Dear colleague,

The two electrons of Li⁺ can share one 1s orbital, or the spin-up electron can take a tighter orbital than the spin-down one. The problem below decides which choice has the lower energy.

PROBLEM

Li⁺ has nuclear charge number Z = 3. Treat the nucleus as a fixed point charge and the electrons as nonrelativistic. Describe them by one Slater determinant, with spin α in a 1s orbital of exponent a and spin β in one of exponent b:

φₐ(r) = (a³/πa₀³)^(1/2) exp(−ar/a₀), and likewise for b.

The exponents are positive pure numbers. Use Eh = 27.2114 eV for the hartree and a₀ = 0.529177 Å for the Bohr radius.

(a) Find the best common exponent and its energy.
(b) Find the energy change when the exponents are split by ±δ about that value, with δ = 0.3.
(c) Find the Z at which the restricted solution, a = b, becomes unstable to such a split.
(d) Decide whether any pair of exponents gives Li⁺ a lower energy than (a).

SOLUTION

Energy of a pair. An electron with exponent a has kinetic energy (a²/2) Eh and nuclear attraction −Za Eh. The spins are opposite, so the exchange integral vanishes and the Coulomb repulsion J remains.

To find J, write x = r/a₀. By Gauss's law, the spherical cloud of the first electron gives the second one the potential energy

U(x) = Eh [1/x − e^(−2ax) (1/x + a)].

Averaging U over the second electron's radial density 4b³x²e^(−2bx) gives

J = Eh [b − b³/(a+b)² − ab³/(a+b)³]
  = Eh ab(a² + 3ab + b²)/(a+b)³.

Splitting the exponents. Set a = ζ + δ and b = ζ − δ, with |δ| < ζ. Then ab = ζ² − δ², a² + 3ab + b² = 5ζ² − δ², and a + b = 2ζ. Hence

J = Eh (ζ² − δ²)(5ζ² − δ²)/(8ζ³)
  = Eh [5ζ/8 − 3δ²/(4ζ) + δ⁴/(8ζ³)].

The one-electron terms add up to Eh (ζ² + δ² − 2Zζ). The total is

E(ζ,δ) = Eh [ζ² − 2(Z − 5/16)ζ + δ²(1 − 3/(4ζ)) + δ⁴/(8ζ³)].

(a) At δ = 0 the minimum lies at ζ₀ = Z − 5/16, with energy −ζ₀² Eh. For Li⁺, ζ₀ = 2.6875, which is a decay constant ζ₀/a₀ = 5.08 Å⁻¹. The energy is −7.2227 Eh, or −196.54 eV.

(b) The coefficient of δ² at ζ₀ is (1 − 3/(4ζ₀)) Eh = 0.721 Eh = 19.6 eV. With δ = 0.3, the one-electron energy rises by δ² Eh = 2.45 eV. The repulsion falls by [3δ²/(4ζ₀) − δ⁴/(8ζ₀³)] Eh = 0.682 eV. The net change is +1.77 eV, so this split costs energy.

(c) To first order in δ, the orbitals are φ ± δχ with χ = ∂φ/∂ζ. The determinant then changes by

δ [χ(1)φ(2) − φ(1)χ(2)] [α(1)β(2) + β(1)α(2)]/√2.

The spin factor is a triplet with M = 0, and χ is spherically symmetric. The split is therefore a radial triplet distortion.

E is even in δ, so ζ and δ have no mixed second derivative at δ = 0. The second derivative along ζ is 2Eh, which is positive. The sign of 1 − 3/(4ζ₀) thus decides the local stability. It changes at ζ₀ = 3/4, that is, at

Z = 3/4 + 5/16 = 17/16.

For 5/16 < Z < 17/16 the restricted solution is a saddle point. For Z > 17/16 it is a local minimum. H⁻, with Z = 1, has the coefficient −Eh/11 and is unstable; Li⁺ is on the stable side.

Part (c) turns on the sign of the δ² coefficient, which is plotted here in units of Eh against Z, with the common exponent held at its best value ζ₀ = Z − 5/16 for each Z. The curve crosses zero at Z = 17/16, with H⁻ just below the crossing and Li⁺ well above it.

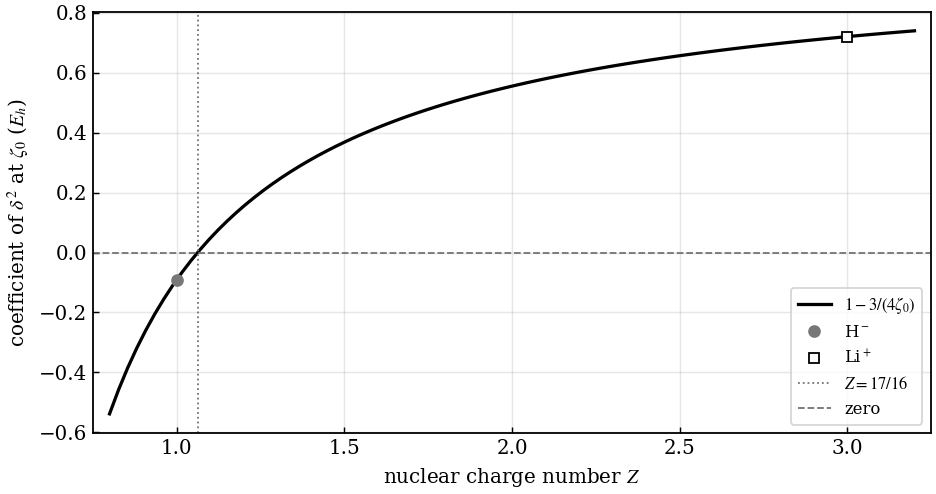

(d) A local minimum could still lie above a distant one, so take all pairs in two groups.

If ζ ≥ 3/4, both δ terms are nonnegative. Then E ≥ Eh (ζ² − 2ζ₀ζ) ≥ −ζ₀² Eh, and equality requires ζ = ζ₀ and δ = 0.

If ζ < 3/4, drop the positive repulsion and the nonnegative δ² term. This gives E > Eh (ζ² − 2Zζ). For Z = 3 the right-hand side decreases up to ζ = 3/4, so E exceeds its value there, −107 eV. That is above the restricted energy of −196.54 eV.

No pair of exponents lies below the restricted solution. Within this family of determinants, the two electrons of Li⁺ share the same 1s orbital, with exponent 2.6875.